# Largest read current for a given disturb budget

A read current through a magnetic tunnel junction exerts a spin-transfer torque on the free layer. For one polarity this torque lowers the barrier that protects the stored bit. Let $I$ be the magnitude of that current, $I_{c0}$ the critical current at zero temperature, $\Delta$ the zero-current barrier in units of $k_BT$, $t_0$ the attempt time and $t$ the total time spent reading. If disturbs occur at a constant rate and their probability may not exceed $p\ll1$, a perpendicular cell must satisfy

$$\frac{I}{I_{c0}}\le 1-\sqrt{\frac{L}{\Delta}},\qquad L=\ln\frac{t}{t_0\,p}.\tag{1}$$

We derive this limit twice, first from the mean waiting time for a disturb and then from the most probable history of the thermal noise. At each **Predict**, write down your answer before you read on.

## The cell

### Motion without noise

The free layer is a single domain of volume $V$ and saturation magnetisation $M_s$, pointing along the unit vector $\mathbf m$. The polar angle $\theta$ is measured from the film normal $\mathbf e_z$, and $z=\cos\theta$. The energy is $-KVz^2$, where $K>0$ includes the demagnetising contribution. Hence $\Delta=KV/k_BT$, and the anisotropy field is $B_K=(2/M_s)\,K$. The bit is stored near the pole $z=1$. No other static field acts, and the reference layer is fixed along the normal.

We take the Gilbert equation with a damping-like spin torque:

$$\dot{\mathbf m}=-\gamma B_Kz\,\mathbf m\times\mathbf e_z+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma b\,\mathbf m\times(\mathbf m\times\mathbf e_z).$$

The dot is the derivative with respect to the running time $s$, $\gamma>0$ is the gyromagnetic ratio and $\alpha$ is the damping constant. The field $b$ is proportional to $I$ and independent of $\theta$. The destabilising polarity is $b>0$.

Substitute the equation into its own damping term and use $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$. The normal component becomes $(1+\alpha^2)\dot z=\gamma(1-z^2)(\alpha B_Kz-b)$, or

$$\dot z=\frac{(1-z^2)(z-i)}{t_D},\qquad t_D=\frac{1+\alpha^2}{\alpha\gamma B_K},\qquad i=\frac{b}{\alpha B_K}.\tag{2}$$

> **Predict.** Where does this drift change direction, and what happens to that point as $i$ approaches 1?

The drift changes sign at $z=i$, which we call the watershed. Above it the magnetisation returns to $z=1$, and below it the magnetisation runs towards $z=-1$. At $i=1$ the watershed reaches the pole, and the stored state loses its stability without help from noise. This defines the critical current, so $i=I/I_{c0}$. We take $0\le i<1$.

### Thermal noise

Temperature adds to $\dot{\mathbf m}$ the tangential part of an isotropic Gaussian white noise $\boldsymbol\eta$, read in the Stratonovich sense. Each Cartesian component has the correlation $2D\,\delta(s-s')$, with $D$ independent of the current. The noise makes $\mathbf m$ diffuse on the unit sphere, so the probability density $\rho(z)$ obeys $\dot\rho=-\partial_zJ$ with the flux

$$J=(1-z^2)\left[\frac{z-i}{t_D}\,\rho-D\,\partial_z\rho\right].\tag{3}$$

> **Predict.** Which condition fixes $D$?

At zero current the Boltzmann density $\rho\propto e^{\Delta z^2}$ must carry no flux. Inserting it in (3) gives

$$D=\frac{1}{2\Delta t_D}.\tag{4}$$

When the current stops, the watershed returns to the equator. We therefore count a disturb when $z$ first reaches 0 while the current flows. The cell undergoes $N$ reads of length $t_r$, all with the destabilising polarity, so $t=Nt_r$. The probability of at least one disturb is $P$, and the budget is $P\le p$.

## Route 1: the mean waiting time

### Step 1. An equation for the waiting time

Leave the current on, and let $\tau(z)$ be the mean time needed to reach the equator from $z$. The flux (3) can be written in the Fokker–Planck form

$$J=A\rho-\partial_z\left[D(1-z^2)\rho\right],\qquad A=\frac{(1-z^2)(z-i)}{t_D}-2Dz.$$

In a short time $\epsilon$, therefore, the change $\delta z$ has mean $A\epsilon$ and mean square $2D(1-z^2)\epsilon$.

> **Predict.** How is $\tau(z)$ related to the waiting time that remains after this short interval?

White noise has no memory, so the remaining time depends on the new position and not on the way there: $\tau(z)=\epsilon+\langle\tau(z+\delta z)\rangle$. Expand to second order in $\delta z$, divide by $\epsilon$ and let $\epsilon\to0$. With primes for derivatives in $z$,

$$A\tau'+D(1-z^2)\tau''=-1.$$

### Step 2. Integrate twice

By (4), the function $w(z)=e^{\Delta(z-i)^2}$ satisfies $Dw'=(z-i)w/t_D$. It is thus an integrating factor:

$$D\,\frac{d}{dz}\left[(1-z^2)\,w\,\tau'\right]=-w.$$

> **Predict.** Two boundary conditions are needed. One is $\tau(0)=0$. What is the other?

The pole is an ordinary point of the sphere, so $\tau'$ stays finite there and the bracket vanishes at $z=1$. Integrating from $z$ to 1 gives

$$\tau'(z)=\frac{2\Delta t_D}{1-z^2}\,e^{-\Delta(z-i)^2}\int_z^1e^{\Delta(y-i)^2}dy.\tag{5}$$

This is positive, so the pole is the starting point with the longest mean wait. A second integration gives that wait:

$$\tau(1)=2\Delta t_D\int_0^1dz\,\frac{e^{-\Delta(z-i)^2}}{1-z^2}\int_z^1e^{\Delta(y-i)^2}dy.\tag{6}$$

The integrand is finite at $z=1$, because the inner integral vanishes there in proportion to $1-z$.

### Step 3. Take a high barrier

Assume $\Delta(1-i)^2\gg1$ and apply Laplace's method.

> **Predict.** Which values of $z$ and $y$ dominate (6)?

The outer exponential is a Gaussian centred on the watershed, $z=i$. For $z$ within that peak, the inner integral is dominated by the pole, $y=1$. There $(y-i)^2\simeq(1-i)^2-2(1-i)(1-y)$, so

$$\int_z^1e^{\Delta(y-i)^2}dy\simeq\frac{e^{\Delta(1-i)^2}}{2\Delta(1-i)}.$$

In the outer integral, replace $1-z^2$ by its value at the peak and extend the upper limit to infinity:

$$\int_0^\infty\frac{e^{-\Delta(z-i)^2}}{1-i^2}\,dz=\sqrt{\frac{\pi}{\Delta}}\;\frac{1+\operatorname{erf}(i\sqrt\Delta)}{2(1-i^2)}.$$

The product has the Arrhenius form, and its prefactor is the attempt time:

$$\tau(1)\simeq t_0\,e^{\Delta(1-i)^2},\qquad t_0=t_D\sqrt{\frac{\pi}{\Delta}}\;\frac{1+\operatorname{erf}(i\sqrt\Delta)}{2(1-i)(1-i^2)}.\tag{7}$$

### Step 4. Impose the budget

Now add the constant-rate premise: a surviving cell forgets its starting point in a time short compared with both $t_r$ and $\tau(1)$. Survival probabilities for successive intervals then multiply, so the waiting time is exponentially distributed with mean $\tau(1)$:

$$P=1-e^{-t/\tau(1)}.$$

> **Predict.** Solving $P\le p$ for the current requires a square root. Which sign belongs to it?

The budget reads $t/\tau(1)\le-\ln(1-p)=p+p^2/2+\dots$. For $p\ll1$ we keep the first term, which makes the condition slightly stricter. Inserting (7) and taking logarithms gives

$$\Delta(1-i)^2\ge\ln\frac{t}{t_0p}=L.$$

Since $i<1$, the positive root applies: $1-i\ge\sqrt{L/\Delta}$. This is (1).

### Step 5. A bound for reads of any length

> **Predict.** Without the constant-rate premise, does the mean waiting time still limit the disturb probability?

It does. Start at $z_0$, and let $P_1$ be the probability of reaching the equator within $t_r$. Imagine that the current stays on afterwards. Every cell spends at most $t_r$ waiting during the read. The fraction $1-P_1$ that survives needs a further mean time of at most $\tau(1)$, by (5). Therefore

$$\tau(z_0)\le t_r+(1-P_1)\,\tau(1),\qquad P_1\le\frac{t_r+\tau(1)-\tau(z_0)}{\tau(1)}.$$

Let each read start with probability $F(z)$ of having $z_0<z$. Write $\tau(1)-\tau(z_0)$ as an integral of $\tau'$, average over $z_0$, and add the probabilities of the $N$ reads:

$$P\le\frac{N(t_r+t_s)}{\tau(1)},\qquad t_s=\int_0^1F(z)\,\tau'(z)\,dz.\tag{8}$$

A start at the pole has $t_s=0$. A thermal start, drawn from the zero-current Boltzmann density on the upper hemisphere, has $F(z)=\int_0^ze^{\Delta y^2}dy\big/\int_0^1e^{\Delta y^2}dy$. To the accuracy of (7), condition (1) with $t$ replaced by $N(t_r+t_s)$ is thus sufficient for reads of any length.

## Route 2: the cheapest noise history

This route starts again from (2) and (4) and uses no result of Route 1. It asks which history of the noise is the most probable among those that cause a disturb.

### Step 1. Assign a cost to each history

For a given smooth noise history, put $z=\cos\theta$ in (2) and add the noise component $\eta_\theta$ along the meridian:

$$\dot\theta=-\frac{g(\theta)}{t_D}+\eta_\theta,\qquad g(\theta)=\sin\theta\,(\cos\theta-i).$$

The average of one noise component over a short interval $\epsilon$ is Gaussian with variance $2D/\epsilon$. Its probability density is proportional to $\exp(-\eta^2\epsilon/4D)$.

> **Predict.** What weight does a whole history receive?

Different intervals and components are independent, so the weights multiply and the exponents add. The weight is $e^{-S}$, with the cost $S=\int|\boldsymbol\eta|^2ds/4D$. The other two components of the noise add cost without changing $\theta$, so the cheapest history has them equal to zero. Eliminating $\eta_\theta$ and using (4),

$$S=\frac{\Delta}{2t_D}\int\left(t_D\dot\theta+g\right)^2ds.\tag{9}$$

We use the Freidlin–Wentzell theorem for a smooth drift with weak Gaussian white noise. In the limit of large $\Delta$ at fixed $i$, the probability of reaching the equator within a given time is $e^{-S_{\min}}$ times a factor that is not exponential in $\Delta$. Here $S_{\min}$ is the lowest cost among the histories that do so.

### Step 2. Find the lowest cost

Every history from the pole to the equator must pass the watershed at $\theta_w=\arccos i$.

> **Predict.** A fast climb needs strong noise, and a slow climb needs noise that resists the drift for a long time. Which speed is cheapest?

Use the identity $(t_D\dot\theta+g)^2=(t_D\dot\theta-g)^2+4t_Dg\dot\theta$. For the climb up to the watershed, (9) becomes

$$S=\frac{\Delta}{2t_D}\int\left(t_D\dot\theta-g\right)^2ds+2\Delta\int_0^{\theta_w}g\,d\theta.\tag{10}$$

The second term is fixed by the end points. The first is non-negative and vanishes for $\dot\theta=+g/t_D$. The cheapest climb is therefore the noise-free relaxation of $\theta$ run backwards. It needs $\eta_\theta=(2/t_D)\,g$: one half cancels the drift and the other half drives the ascent. Since $g$ vanishes at both ends of the climb, this cost is approached as the time allowed grows.

Beyond the watershed the drift carries the magnetisation to the equator at no cost. Substituting $z=\cos\theta$ in the second term of (10) gives

$$S_{\min}=2\Delta\int_i^1(z-i)\,dz=\Delta(1-i)^2.\tag{11}$$

The integral is the area of a triangle. The current reduces its height, the restoring factor at the pole, to $1-i$. It also reduces its base, the distance from the pole to the watershed, to $1-i$. These two reductions produce the square.

### Step 3. Count the opportunities

Divide the total read time into $n=t/t_w$ windows of length $t_w$. Assume that the windows are independent trials and that each is long enough for the cost to approach (11). Each then has a disturb probability $q=c\,e^{-S_{\min}}$, where $c$ is not exponential in $\Delta$.

> **Predict.** If the number of windows grows tenfold, by how much must the cost rise to keep $P$ fixed?

The probability of at least one disturb is $P=1-(1-q)^n$, which reduces to $nq$ for $nq\ll1$. The cost must therefore rise by $\ln10$. Define the attempt time by $t_0=t_w/c$. Then

$$P\simeq\frac{t}{t_0}\,e^{-S_{\min}}.$$

The budget $P\le p$ requires $S_{\min}\ge L$. By (11) the base of the triangle must be at least $\sqrt{L/\Delta}$, so the watershed must lie at $i\le1-\sqrt{L/\Delta}$. This is (1) again.

### Step 4. Thermal starts and short reads

> **Predict.** A thermal start places the magnetisation part of the way up the slope. Can this lower the total cost below (11)?

It cannot, because the start has a cost of its own. The Boltzmann density assigns to $z_0$ the cost $\Delta(1-z_0^2)$. For $z_0\ge i$, the remaining climb costs at least $\Delta(z_0-i)^2$. The sum is

$$\Delta(1-i)^2+2\Delta i(1-z_0),$$

which is no smaller than (11). For $z_0<i$, the starting cost already exceeds $\Delta(1-i^2)$, which is also no smaller than (11).

Now restrict the read to $t_r\le t_D$. Expand the square in (9) and drop the non-negative term in $g^2$. The angle to be covered is $\arcsin z_0\ge z_0$, so the Cauchy–Schwarz inequality gives $\int\dot\theta^2ds\ge z_0^2/t_r$. The cross term contributes $\Delta\int_0^{z_0}(z-i)\,dz$. With the starting cost included,

$$\frac{S_{\rm tot}}{\Delta}\ge1-z_0^2+\frac{t_D}{2t_r}z_0^2+\frac{z_0^2}{2}-iz_0\ge1-iz_0\ge1-i.\tag{12}$$

For $0<i<1$ this exceeds $(1-i)^2$. A read no longer than $t_D$ leaves too little time for the cheapest history, and its disturb probability has a larger exponent than (11).

## What each route assumes

**Both routes** assume a single domain with axial symmetry, a damping-like torque proportional to the current and independent of angle, and white noise at a temperature that the current does not change. Both take the destabilising polarity and count the first arrival at the equator as a disturb. Because they share (2) and (4), their agreement checks the solution of this model and leaves the model itself as a premise.

Both also assume a high barrier and $p\ll1$. At the largest allowed current the remaining barrier $\Delta(1-i)^2$ equals $L$, so the range of (1) is $1\ll L\le\Delta$. For $L>\Delta$ its right side is negative, and no read current satisfies it.

**Route 1** uses the absence of memory in the noise and the fact that $z$ obeys a closed equation in one variable. Equations (5), (6) and (8) follow from these with no further approximation. The high barrier enters in Step 3, and the constant rate enters in Step 4. This route supplies the attempt time. By (7) that time depends on the current, so (1) is an implicit condition, with $t_0$ evaluated at the current being tested.

**Route 2** uses the Gaussian weight of the noise and the limit of large $\Delta$. It supplies the exponent and the path of escape, but leaves $c$ undetermined, so $t_0$ enters as a parameter. Treating that parameter as independent of current makes (1) explicit. The independent, sufficiently long windows of Step 3 are this route's form of the constant-rate premise.

> **Predict.** Which premise makes (1) a necessary condition as well as a sufficient one?

It is the constant-rate premise, which turns the barrier into a value of $P$. Without it, Route 1 gives the upper bound (8), and Route 2 shows through (12) that a short read has a higher cost than the one used in (1).

## A cache cell

Take $\Delta$ = 45, reads of length $t_r$ = 2 ns and a budget $p$ = 10⁻⁹. The attempt time $t_0$ = 1 ns is an assumed parameter, so the results below belong to the model.

For one read, $L$ = 21.4, and (1) gives a largest current of 0.310 $I_{c0}$. An attempt time ten times shorter would lower this to 0.274 $I_{c0}$. Equation (7) reproduces the assumed attempt time at the single-read limit if $t_D$ = 2.36 ns, and we adopt this value for the model cell.

> **Predict.** The same budget must now cover $N$ reads together. Does the limit fall as $1/N$?

No: $N$ enters as $\ln N$ under the square root. The third column below applies (1) with the fixed attempt time. The fourth solves $\Delta(1-i)^2=L$ with the current-dependent $t_0$ of (7).

| Reads $N$ | $L$ at fixed $t_0$ | Largest $i$, fixed $t_0$ | Largest $i$, $t_0$ from (7) |
|---|---|---|---|
| 1 | 21.4 | 0.310 | 0.310 |
| 10³ | 28.3 | 0.207 | 0.203 |
| 10⁶ | 35.2 | 0.115 | 0.109 |
| 10⁹ | 42.1 | 0.032 | 0.021 |

With fixed $t_0$, the limit reaches zero at $N=p\,t_0e^{\Delta}/t_r$ = 1.75 × 10¹⁰. At that point the zero-current escape rate uses up the whole budget.

The plot below shows the limit (1) against $N$ for $\Delta$ = 45, $t_r$ = 2 ns and $p$ = 10⁻⁹, once with $t_0$ fixed at 1 ns and once with $t_0$ from (7). The curves coincide at $N=1$ by our choice of $t_D$, and both fall slowly, by a similar amount for each tenfold increase in $N$. The attempt time (7) shortens as the current falls, so its curve lies lower, but the gap is still only 0.011 $I_{c0}$ at $N$ = 10⁹.

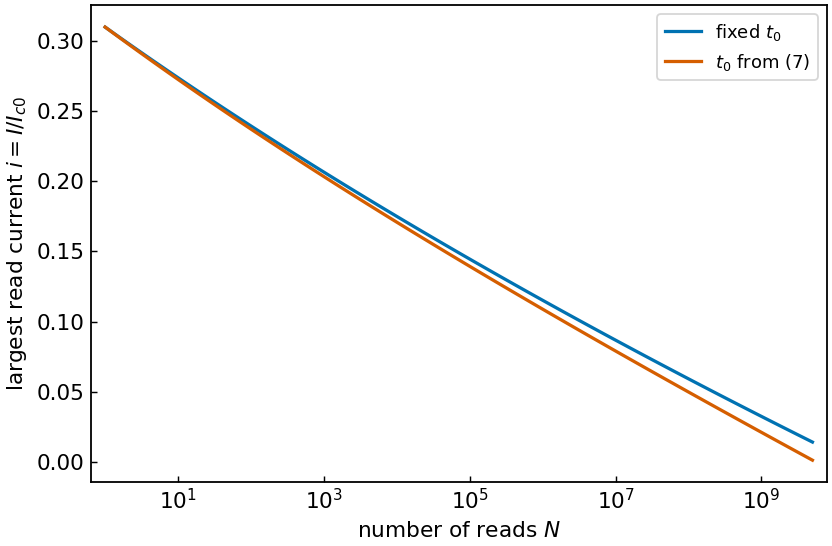

> **Predict.** Compare $t_r$ with $t_D$. Which premise fails for this model cell, and which bound remains available?

The read is shorter than $t_D$, so (12) applies. At the single-read limit the cost is at least 31.0, against the 21.4 used in (1). The constant-rate premise therefore fails, and the table does not give necessary limits for such short reads. The bound (8) still holds.

Numerical integration of (6) at the single-read limit gives $\tau(1)$ = 2.09 s, which is 1.04 times the estimate (7). For one read starting at the pole, (8) gives $P\le$ 9.57 × 10⁻¹⁰, within the budget. For a thermal start, $t_s$ = 2.08 ns and the bound rises to 1.96 × 10⁻⁹, which no longer guarantees the budget.

Lower the current to $i$ = 0.29. Then $\tau(1)$ = 7.09 s and $t_s$ = 2.15 ns, so $P\le$ 5.84 × 10⁻¹⁰. One read at this current meets the budget from a thermal start, without the constant-rate premise or the high-barrier approximation.